# What is the force between two jellium metals across a gap, and what fixes it at contact?

**Question.** I model an Al–Na contact by two jellium half-spaces with different background densities, separated by a gap $a$. The bulk chemical potentials give me the interface dipole. Can the adhesive force per area be read off from the electrostatic potential alone, without differentiating the total energy? And does the bulk chemical-potential difference also determine the force at the moment of contact?

---

**Answer.** Yes to the first. For the second, the chemical-potential difference has to be joined by the two bulk pressures. With $\phi$ the electrostatic potential energy of an electron, the attractive force per area is

$$F(a)=n_1[\phi(\text{edge 1})-\phi(\text{bulk 1})]-p_1=n_2[\phi(\text{edge 2})-\phi(\text{bulk 2})]-p_2 ,$$

and at contact it reduces to bulk quantities:

$$F(0)=-\,n_1n_2\,\frac{\varepsilon_1-\varepsilon_2}{n_1-n_2}.$$

## Premises and conventions

1. Metal 1 has a rigid uniform positive background of number density $n_1$ on $-L_1<x<0$. Metal 2 has density $n_2$ on $a<x<a+L_2$. Both extend without limit along the surface, and all energies are per area.
2. The system is neutral as a whole, no external field acts, and the electrons are in their common ground state at zero temperature. Electrons can therefore pass from one metal to the other.
3. The slabs are thick: each has a uniform, neutral, field-free interior, and its two faces do not influence each other. The limit $L_1,L_2\to\infty$ is taken at fixed $a$.
4. $\varepsilon(n)$ is the energy per electron of uniform neutral jellium, and $\varepsilon_i=\varepsilon(n_i)$. The bulk pressure and the chemical potential, the latter counted from the interior electrostatic level, are
$$p=n^2\frac{d\varepsilon}{dn},\qquad \mu=\frac{d(n\varepsilon)}{dn}=\varepsilon+n\frac{d\varepsilon}{dn},\qquad\text{so}\quad p=n(\mu-\varepsilon).$$
5. $\phi(x)=-eV(x)$, where $V$ is the mean electrostatic potential of electrons and background together, averaged over the plane at $x$, and $e>0$.
6. $F>0$ means attraction, so $F=dE/da$ with $E$ the total energy per area.

## Step 1: the energy change when the background changes

Let the background density change by $\delta n_b(x)$ with $\int\delta n_b\,dx=0$, at fixed electron number. By the Hellmann–Feynman theorem the response of the electronic state does not contribute to first order. What remains is the energy of the added charge $e\,\delta n_b$ in the mean potential of the electrons and of the existing background:

$$\delta E=\int eV\,\delta n_b\,dx=-\int\phi\,\delta n_b\,dx. \tag{1}$$

A constant added to $\phi$ drops out because $\delta n_b$ integrates to zero.

## Step 2: the force as a difference between two edges

Shift background 2 rigidly by $\delta a$. Its left edge loses a layer holding $n_2\,\delta a$ charges per area, and its right edge gains the same amount. Equation (1) gives

$$F=\frac{dE}{da}=n_2[\phi(a)-\phi(a+L_2)]. \tag{2}$$

Alternatively, widen the gap by shifting background 1 to the left. The energy depends on the separation of the backgrounds and not on their common position, so the same force results:

$$F=n_1[\phi(0)-\phi(-L_1)]. \tag{3}$$

Each expression still contains the potential at an outer edge. The next step replaces it by a bulk quantity.

## Step 3: the potential at a free, neutral edge

The outer faces are neutral. The field vanishes outside the neutral pair and also in each interior, so Gauss's law leaves no net charge on an outer face. By premise 3, each outer face then has the profile of an isolated thick slab of the same metal.

Take such an isolated slab with density $n$, width $L$ and $N=nL$ electrons per area. Its energy is

$$E_{\rm slab}=N\varepsilon(n)+2\sigma(n),$$

where $\sigma$ is the surface energy and the remainder, with its derivative, vanishes for large $L$. Stretch the background to width $L+\delta L$ at fixed $N$. Then $\delta n=-n\,\delta L/L$, and

$$\frac{dE_{\rm slab}}{dL}=-\frac nL\left[N\frac{d\varepsilon}{dn}+2\frac{d\sigma}{dn}\right]\;\longrightarrow\;-n^2\frac{d\varepsilon}{dn}=-p\qquad(L\to\infty). \tag{4}$$

The same derivative follows from equation (1). Stretching adds $n\,\delta L$ charges per area at the edges, half at each, and removes the density $n\,\delta L/L$ throughout the slab. The two edges have equal potential by symmetry, so

$$\frac{dE_{\rm slab}}{dL}=-n\left[\phi(\text{edge})-\frac1L\int_{\rm slab}\phi\,dx\right]\;\longrightarrow\;-n[\phi(\text{edge})-\phi(\text{bulk})]. \tag{5}$$

The average tends to the bulk value because the surface layers keep a finite width while $L$ grows. Comparing (4) and (5) gives the Budd–Vannimenus theorem for a neutral surface:

$$n[\phi(\text{edge})-\phi(\text{bulk})]=p. \tag{6}$$

## Step 4: the force theorem

Apply (6) to the outer face of metal 1:

$$n_1\phi(-L_1)=n_1\phi(\text{bulk 1})+p_1 .$$

Insert this into (3), and the corresponding relation for metal 2 into (2):

$$\boxed{F(a)=n_1[\phi(0)-\phi(\text{bulk 1})]-p_1=n_2[\phi(a)-\phi(\text{bulk 2})]-p_2} \tag{7}$$

The edges in (7) are the two facing ones.

**Identical metals at contact.** For $n_1=n_2=n$ and $a\to0^+$ the background becomes uniform. The potential is then flat across the former gap, the bracket vanishes, and

$$F(0)=-p. \tag{8}$$

A positive bulk pressure thus means repulsion at contact.

## Step 5: the work of separation

Let $\gamma(a)$ be the energy of the facing region in excess of the bulk energies $n_iL_i\varepsilon_i$, with the two outer surface energies removed. Those subtractions do not depend on $a$, so $F=d\gamma/da$. Take $\gamma$ as continuous down to contact, where it defines the interface energy $\sigma_{12}=\gamma(0)$. Take the interaction to vanish at infinite gap, so that $\gamma(\infty)=\sigma_1+\sigma_2$. Integration gives

$$\int_0^\infty F\,da=\sigma_1+\sigma_2-\sigma_{12}. \tag{9}$$

For identical metals the contact is uniform bulk, so $\sigma_{12}=0$ and the integral is $2\sigma$.

## Step 6: the dipole and the contact force from bulk data

In the ground state, the derivative of the energy with respect to the electron density has one value everywhere in the electron system. In a uniform interior that derivative is $\phi+\mu$. Hence

$$\phi(\text{bulk 1})+\mu_1=\phi(\text{bulk 2})+\mu_2,$$

$$D\equiv\phi(\text{bulk 2})-\phi(\text{bulk 1})=\mu_1-\mu_2. \tag{10}$$

This is the potential step across the interface. To turn it into a dipole moment, use Poisson's equation $\phi''=e\rho/\varepsilon_0$, with $\rho$ the charge density. Integration by parts over the interface region, with $\phi'=0$ at both ends, gives

$$P=\int x\rho\,dx=\frac{\varepsilon_0}{e}\int x\phi''\,dx=-\frac{\varepsilon_0D}{e}. \tag{11}$$

For $D>0$ the dipole moment per area points toward metal 1.

At contact both edges coincide and share one potential $\phi_e$. The two forms in (7) become

$$n_1[\phi_e-\phi(\text{bulk 1})]-p_1=n_2[\phi_e-\phi(\text{bulk 1})-D]-p_2 .$$

For $n_1\ne n_2$ this is one linear equation for one unknown:

$$\phi_e-\phi(\text{bulk 1})=\frac{p_1-p_2-n_2D}{n_1-n_2}.$$

With $p_i=n_i(\mu_i-\varepsilon_i)$ and $D=\mu_1-\mu_2$, the numerator is $(n_1-n_2)\mu_1-n_1\varepsilon_1+n_2\varepsilon_2$. Therefore

$$\phi_e-\phi(\text{bulk 1})=\mu_1-\frac{n_1\varepsilon_1-n_2\varepsilon_2}{n_1-n_2}. \tag{12}$$

Multiply by $n_1$ and subtract $p_1=n_1(\mu_1-\varepsilon_1)$. The chemical potential cancels:

$$F(0)=n_1\left[\varepsilon_1-\frac{n_1\varepsilon_1-n_2\varepsilon_2}{n_1-n_2}\right]=-\,n_1n_2\,\frac{\varepsilon_1-\varepsilon_2}{n_1-n_2}. \tag{13}$$

As $n_2\to n_1=n$, the quotient becomes $d\varepsilon/dn$ and (13) returns $F(0)=-p$, in agreement with (8).

## A solvable check of the factors and signs

Take a model functional whose local energy density is $An^2/2$ with $A>0$, so that $\varepsilon=An/2$ and $p=An^2/2$. Its energy is stationary in the density, which is the property that Step 1 needs. Stationarity gives $\phi+An=\text{const}$. With Poisson's equation $\phi''=e^2(n_b-n)/\varepsilon_0$ this becomes

$$\lambda^2n''=n-n_b,\qquad \lambda^2=\frac{\varepsilon_0A}{e^2}.$$

The solution that stays bounded and is smooth at both facing edges is

$$n(x)=\begin{cases}
n_1-\tfrac12n_1e^{x/\lambda}+\tfrac12n_2e^{(x-a)/\lambda}, & x<0\\
\tfrac12n_1e^{-x/\lambda}+\tfrac12n_2e^{(x-a)/\lambda}, & 0<x<a\\
n_2-\tfrac12n_2e^{(a-x)/\lambda}+\tfrac12n_1e^{-x/\lambda}, & x>a.
\end{cases}$$

At edge 1 the density is $\tfrac12(n_1+n_2e^{-a/\lambda})$, so $\phi(0)-\phi(\text{bulk 1})=\tfrac12A(n_1-n_2e^{-a/\lambda})$. Equation (7) then gives

$$F(a)=-\tfrac12A\,n_1n_2\,e^{-a/\lambda}.$$

The energy provides an independent route. The electrostatic part is $\tfrac12\int\phi(n-n_b)\,dx$. With $\phi=\text{const}-An$ and neutrality, the excess over bulk becomes

$$\gamma(a)=\frac A2\int n_b(n-n_b)\,dx=-\frac{A\lambda}4(n_1^2+n_2^2)+\frac{A\lambda}2n_1n_2e^{-a/\lambda}.$$

Its derivative is the force just found. Here $\sigma_i=-A\lambda n_i^2/4$ and $\sigma_{12}=-A\lambda(n_1-n_2)^2/4$, so both sides of (9) equal $-A\lambda n_1n_2/2$. The contact value also agrees with (13), because $(\varepsilon_1-\varepsilon_2)/(n_1-n_2)=A/2$.

## Numerical illustration: a jellium model of the Al–Na contact

Let metal 1 stand for Al and metal 2 for Na. The density parameters are assumed to be $r_{s1}=$ 2 and $r_{s2}=$ 4, where $r_s$ is defined in units of the Bohr radius $a_0$ by $n=3/(4\pi r_s^3a_0^3)$. The results therefore belong to this pair of model jellia.

For unpolarised electrons, write $k=(9\pi/4)^{1/3}/r_s$ for the Fermi wave number in units of $1/a_0$. The energy per electron, in units of the Hartree energy $E_h$, is modelled by kinetic, exchange and Wigner-type correlation terms:

$$\frac{\varepsilon}{E_h}=\frac{3k^2}{10}-\frac{3k}{4\pi}-\frac{g}{r_s+b}.$$

The correlation constants are assumed to be $g=$ 0.44 and $b=$ 7.8. Since $n\,d/dn=-(r_s/3)\,d/dr_s$,

$$\frac{\mu}{E_h}=\frac{k^2}{2}-\frac{k}{\pi}-\frac{g(4r_s+3b)}{3(r_s+b)^2}.$$

| Bulk quantity | Metal 1 | Metal 2 |
|---|---:|---:|
| $n$ (nm⁻³) | 201 | 25.2 |
| $\varepsilon$ (eV) | 0.0614 | −2.25 |
| $\mu$ (eV) | 2.91 | −2.15 |
| $p$ (GPa) | 92.0 | 0.400 |

**Dipole.** Equation (10) gives $D=$ 5.06 eV: the interior electrostatic level for an electron is higher in metal 2. By (11), the dipole moment per area has magnitude 0.280 $e$/nm and points toward metal 1. Electrons are thus displaced toward the Na-like side.

**Edge potential.** Equation (12) places the common edge 2.52 eV above the interior level of metal 1. The remaining 2.55 eV of the step lies on the side of metal 2.

**Force.** Equation (13) gives

$F(0)=$ −10.7 GPa.

The negative sign means that these two model jellia repel at contact. The dipole enters the edge potential, while the contact force follows from the two bulk densities and energies per electron.

Step 6 gives the contact force in equation (13), plotted here against the density parameter $r_{s2}$ of metal 2, with metal 1 held at $r_{s1}=$ 2 and the same correlation constants. The force approaches the identical-metal value $-p_1$ as $r_{s2}\to r_{s1}$. The repulsion weakens as metal 2 becomes more dilute, but $F(0)$ stays negative over the whole range shown.

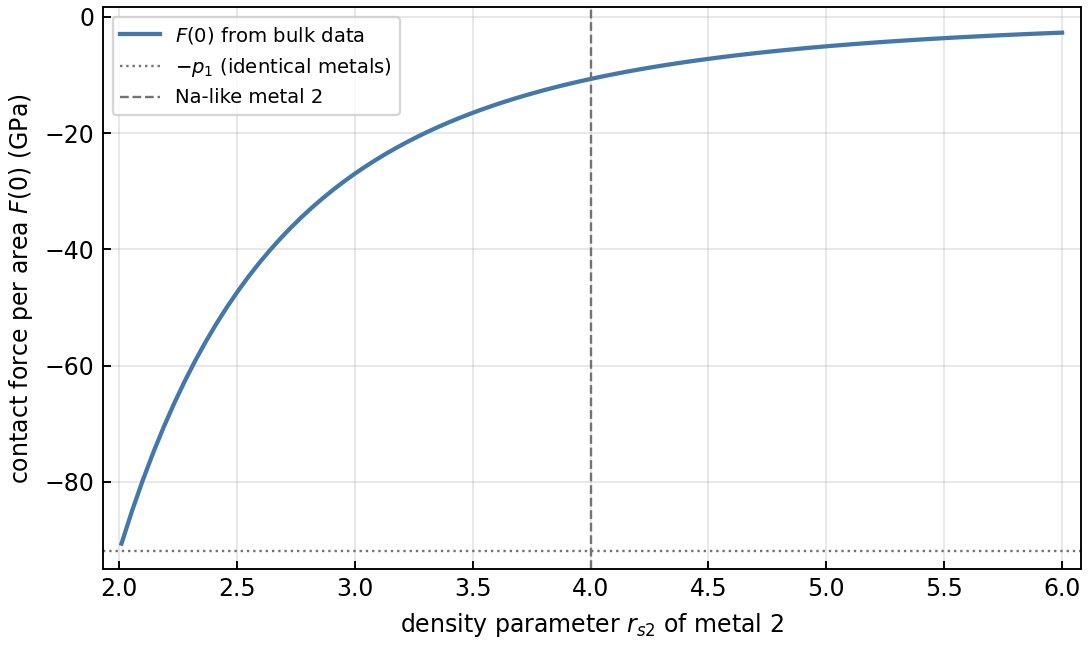

